# CD error from snapping corrected edges to the mask grid

Dear colleague,

Rounding the two edges of a corrected line to the mask grid changes the line's width on the mask, and the imaging turns this change into a CD error. For independent, uniformly distributed edge errors, the rms CD error is $\mathrm{MEEF}\,g/\sqrt6$ and its magnitude stays below $\mathrm{MEEF}\,g$, where $g$ is the grid at wafer scale. I derive this twice: first from the statistics of two edge errors, then by counting the grid steps that fit into a line of given width.

## Conventions and result

All lengths are at wafer scale unless I call them mask lengths. A mask length is divided by the reduction ratio $M$ to give its wafer-scale value, so a mask grid $G$ becomes

$$g=\frac{G}{M}.$$

The correction asks for a left edge at $x_L$ and a right edge at $x_R>x_L$, hence for a width $w=x_R-x_L$. Each edge is moved to the nearest grid line, and an edge midway between two grid lines moves to the right:

$$q(x)=g\left\lfloor \frac{x}{g}+\frac12\right\rfloor .$$

The edge error is $e(x)=q(x)-x$, which lies in the interval $-g/2<e\le g/2$. With $e_L=e(x_L)$ and $e_R=e(x_R)$, the width error is

$$\Delta=\bigl[q(x_R)-q(x_L)\bigr]-w=e_R-e_L .$$

The mask error enhancement factor, written $K$ below, is the derivative of the printed CD with respect to the mask width at wafer scale. I take $K$ to be positive and constant over widths from $w-g$ to $w+g$. The CD error, meaning the printed CD with snapped edges minus the printed CD with unsnapped edges, is then

$$\delta=K\Delta .$$

The result to be proved is

$$\boxed{\;\delta_{\rm rms}=\sqrt{\langle\delta^2\rangle}=\frac{K g}{\sqrt6},\qquad |\delta|<K g\;}$$

where angle brackets denote the average over edge positions, and $Kg$ is the smallest bound that holds for all of them.

For your i-line reticle, the reduction ratio is 5, the mask grid is 25 nm and $K$ is 1. The wafer-scale grid is therefore 5 nm, the rms CD error is 2.04 nm and the bound is 5 nm. The wavelength does not appear in $\Delta$; in this model the imaging enters through $K$ alone.

## First derivation: two random edge errors

Let $e_L$ and $e_R$ be independent, each with the constant probability density $1/g$ on the interval from $-g/2$ to $g/2$. The mean of one edge error vanishes by symmetry:

$$\langle e\rangle=\frac1g\int_{-g/2}^{g/2}e\,de=0 .$$

Its mean square is

$$\langle e^2\rangle=\frac1g\int_{-g/2}^{g/2}e^2\,de
=\frac1g\cdot\frac{2}{3}\left(\frac g2\right)^3=\frac{g^2}{12}.$$

Squaring the width error and averaging gives three terms:

$$\langle\Delta^2\rangle=\langle e_R^2\rangle+\langle e_L^2\rangle-2\langle e_Re_L\rangle .$$

Independence turns the last average into a product of means, $\langle e_Re_L\rangle=\langle e_R\rangle\langle e_L\rangle=0$. The first two terms are equal, so

$$\langle\Delta^2\rangle=\frac{g^2}{12}+\frac{g^2}{12}=\frac{g^2}{6}.$$

Multiplying by $K^2$ and taking the square root gives $\delta_{\rm rms}=Kg/\sqrt6$.

The bound follows from the triangle inequality:

$$|\Delta|\le|e_R|+|e_L|\le\frac g2+\frac g2=g .$$

Equality would require two errors of magnitude $g/2$ with opposite signs. The value $-g/2$ is excluded by the rounding rule, so $|\Delta|<g$. No smaller bound will do: for a small positive length $\eta$, the errors $e_R=g/2-\eta$ and $e_L=-g/2+\eta$ are both allowed, and they give $\Delta=g-2\eta$, which comes as close to $g$ as one likes. Multiplication by $K$ gives the stated bound on $\delta$.

The same two errors also determine how far the line is displaced. The centre of the mask line moves by $s=(e_L+e_R)/2$, whose mean square is

$$\langle s^2\rangle=\frac14\left(\frac{g^2}{12}+\frac{g^2}{12}\right)=\frac{g^2}{24}.$$

The rms displacement of the mask line is therefore half the rms width error. For your grid it is 1.02 nm at wafer scale.

## Second derivation: counting grid steps

This route starts from one line of fixed width and asks how many grid steps its snapped version contains. No variances of edge errors are added.

**Step 1: split the width.** Write the requested width as a whole number of grid steps plus a remainder,

$$w=(n+f)\,g,\qquad n=0,1,2,\dots,\qquad 0\le f<1 .$$

**Step 2: describe the position.** Let $\varphi$ be the fractional part of $x_L/g+\tfrac12$, so that $0\le\varphi<1$. Moving the line across one grid step takes $\varphi$ once through its range.

**Step 3: count.** The snapped width, in grid steps, is

$$\left\lfloor\frac{x_L}{g}+\frac12+n+f\right\rfloor-\left\lfloor\frac{x_L}{g}+\frac12\right\rfloor=n+B,\qquad B=\lfloor\varphi+f\rfloor ,$$

because whole numbers pass through the floor function unchanged. Since $\varphi+f$ lies between 0 and 2, with 2 excluded, $B$ has two possible values:

$$B=\begin{cases}0,&\varphi<1-f\\[2pt]1,&\varphi\ge1-f .\end{cases}$$

The width error is the snapped width $(n+B)g$ minus the requested width $(n+f)g$:

$$\Delta=(B-f)\,g .$$

A line of given width therefore has at most two snapped widths, one grid step apart. The shorter one has the error $-fg$ and the longer one has the error $(1-f)g$.

**Step 4: average over position.** Let $\varphi$ be uniform between 0 and 1. The longer version then has probability $f$, the length of the interval from $1-f$ to 1, and the shorter version has probability $1-f$. The mean error at fixed width is

$$\langle\Delta\rangle_f=g\bigl[(1-f)(-f)+f(1-f)\bigr]=0,$$

and the mean square error at fixed width is

$$\langle\Delta^2\rangle_f=g^2\bigl[(1-f)f^2+f(1-f)^2\bigr]=g^2f(1-f).$$

**Step 5: average over width.** Let the remainder $f$ be uniform between 0 and 1 as well. Then

$$\langle\Delta^2\rangle=g^2\int_0^1 f(1-f)\,df=g^2\left(\frac12-\frac13\right)=\frac{g^2}{6},$$

and again $\delta_{\rm rms}=Kg/\sqrt6$.

**Step 6: bound.** The shorter version has $|\Delta|=fg<g$. The longer version has $|\Delta|=(1-f)g$, which would equal $g$ at $f=0$; but at $f=0$ the condition $\varphi\ge1$ cannot be met, so the longer version does not occur there. Hence $|\Delta|<g$. Letting $f$ approach 1 in the shorter version, or 0 in the longer one, brings the error as close to $g$ as one likes.

### One line in two positions

Take a line with requested edges at 101.3 nm and 453.9 nm. Its width is 352.6 nm, and its remainder is $f=$ 0.520. Snapping gives a width of 355 nm and a width error of 2.4 nm. Now move the whole line to the right by 2 nm before snapping. The requested width is the same, but the snapped width is 350 nm and the error is −2.6 nm. The two errors are $(1-f)g$ and $-fg$, and they differ by one grid step.

For your grid and MEEF, lines of fixed width have these CD errors when their positions are uniformly distributed over a grid step:

| remainder $f$ | shorter version (nm) | longer version (nm) | probability of longer version | rms CD error (nm) |
|---|---|---|---|---|
| 1/10 | −0.500 | 4.50 | 1/10 | 1.50 |
| 1/4 | −1.25 | 3.75 | 1/4 | 2.17 |
| 1/2 | −2.50 | 2.50 | 1/2 | 2.50 |

The function $f(1-f)$ has its maximum, 1/4, at $f=1/2$. The rms error of a single repeated width therefore lies between 0 and $Kg/2$, and the value $Kg/\sqrt6$ belongs to the average of the mean squares over all remainders.

The rms CD error of a repeated width rises from zero to 2.50 nm at $f=1/2$ and falls back to zero, crossing the level $Kg/\sqrt6$ twice, while the errors of the longer and shorter versions stay 5 nm apart. All three are plotted against the remainder $f$ for a mask grid of 25 nm, a reduction ratio of 5 and $K=$ 1, with line positions uniformly distributed over a grid step.

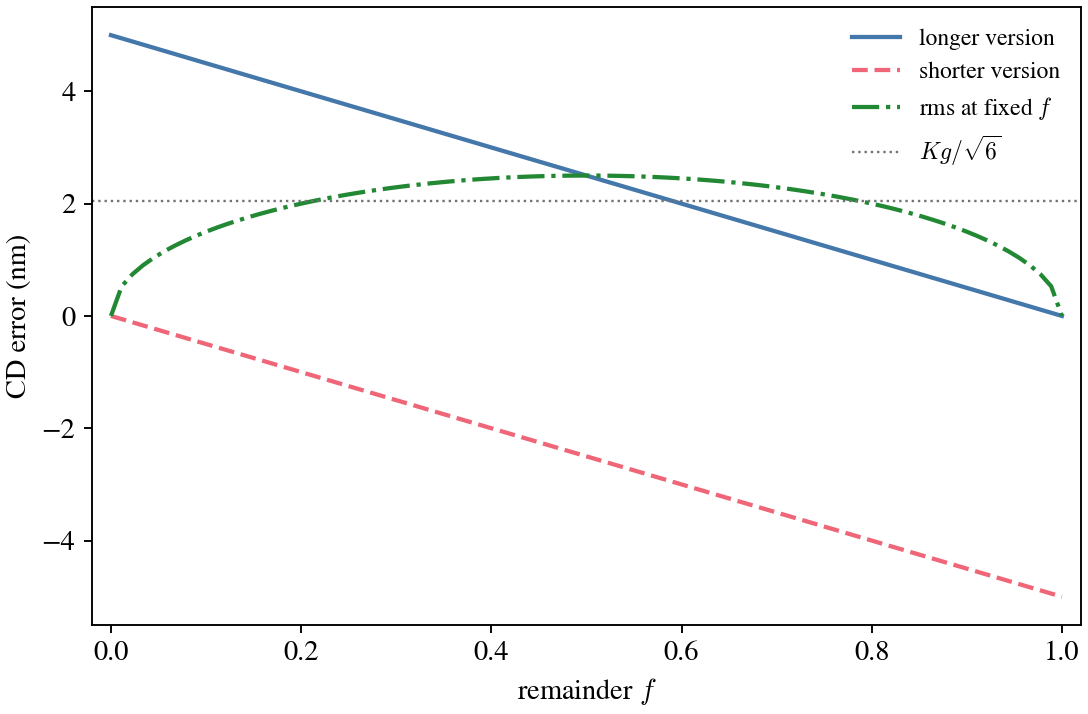

### The distribution comes with it

The two branches also give the probability density of $y=\Delta/g$. A positive $y$ comes from the longer version with $f=1-y$, which has probability $1-y$. A negative $y$ comes from the shorter version with $f=-y$, which has probability $1+y$. Since $f$ is uniform, the density is the triangle

$$p(y)=1-|y|,\qquad -1<y<1 .$$

For $0\le t\le1$, the probability that the CD error exceeds the fraction $t$ of its bound is

$$P\bigl(|\delta|>tKg\bigr)=2\int_t^1(1-y)\,dy=(1-t)^2 .$$

One line in four thus has an error above half the bound. Setting $t=1/\sqrt6$ shows that 65.0 percent of the lines have errors no larger than the rms value.

## What each route assumes

**Both routes** assume that each edge goes to the nearest line of one common grid, that the printed CD depends on the snapped mask through its width alone, and that this dependence is linear with slope $K$ over the range stated above. The bound needs these premises and no statistics.

**The first route** adds that the two edge errors are uniform and independent. For the rms value, less is enough: each error must have zero mean and mean square $g^2/12$, and the two must be uncorrelated.

**The second route** adds that the position phase $\varphi$ is uniform for every width, and that the remainder $f$ is uniform over the set of lines. For the rms value, the second condition can be weakened to $\langle f(1-f)\rangle=1/6$.

In their full form, the two sets of statistical premises are equivalent. The left error is $e_L=g(\tfrac12-\varphi)$, and the right error is $e_R=g(\tfrac12-\varphi_R)$, where $\varphi_R$ is the fractional part of $\varphi+f$. At fixed $\varphi$, going from $f$ to $\varphi_R$ is a shift around a circle of unit length, which leaves a uniform distribution uniform. So $f$ is uniform and independent of $\varphi$ exactly when $\varphi_R$ is.

Two cases show what happens when the premises fail.

**One repeated width.** Here $f$ is fixed while $\varphi$ remains uniform. Each edge error is still uniform, but the two are no longer independent. Splitting the average at $\varphi=1-f$ gives

$$\langle e_Le_R\rangle=g^2\left[\int_0^{1-f}\!\left(\tfrac12-\varphi\right)\left(\tfrac12-\varphi-f\right)d\varphi+\int_{1-f}^{1}\!\left(\tfrac12-\varphi\right)\left(\tfrac32-\varphi-f\right)d\varphi\right]$$

$$\phantom{\langle e_Le_R\rangle}=g^2\left[\frac1{12}-\frac{f(1-f)}2\right].$$

Inserted into the three-term formula of the first route, this gives $\langle\Delta^2\rangle=g^2f(1-f)$, in agreement with Step 4. At $f=0$ the two errors are identical: the line moves as a whole and its CD error vanishes.

**Symmetric correction about a grid line.** Let the centre of the requested line lie on a grid line, and let the correction move both edges outwards or inwards by equal amounts. Reflection about the centre maps the grid onto itself, so $e_L=-e_R$ except when the edges fall midway between grid lines. The width error is then $\Delta=2e_R$. With $e_R$ uniform,

$$\langle\Delta^2\rangle=4\cdot\frac{g^2}{12}=\frac{g^2}{3},\qquad \delta_{\rm rms}=\frac{Kg}{\sqrt3}.$$

This is larger than the independent result by a factor $\sqrt2$, while the bound $Kg$ is unchanged. For your reticle it amounts to 2.89 nm. Before you use $Kg/\sqrt6$, check whether the line centres in your layout are tied to the grid in this way.

## Choosing a grid, and a test of the model

Solving the rms result for the mask grid gives the coarsest grid that meets an rms allowance $\sigma$:

$$G_{\max}=\frac{\sqrt6\,M\sigma}{K}.$$

For an assumed allowance of 1 nm, your reduction ratio and MEEF give 12.2 nm on the mask, which is finer than the present grid. If the same length is instead to bound every single error, the grid must satisfy $G\le M\sigma/K$, which gives 5 nm on the mask.

The second derivation also suggests a test. Draw $N$ copies of a line with a fixed remainder $f$ between 0 and 1, and step their requested positions by $g/N$ before snapping. The phases $\varphi$ are then equally spaced around the unit circle, and the number of longer copies differs from $Nf$ by less than one. If $Nf\ge1$ and $N(1-f)\ge1$, then with all other contributions to the CD held fixed, the printed lines fall into two groups whose CDs differ by $Kg$. For your reticle the predicted separation is 5 nm, and dividing the measured separation by $g$ gives $K$.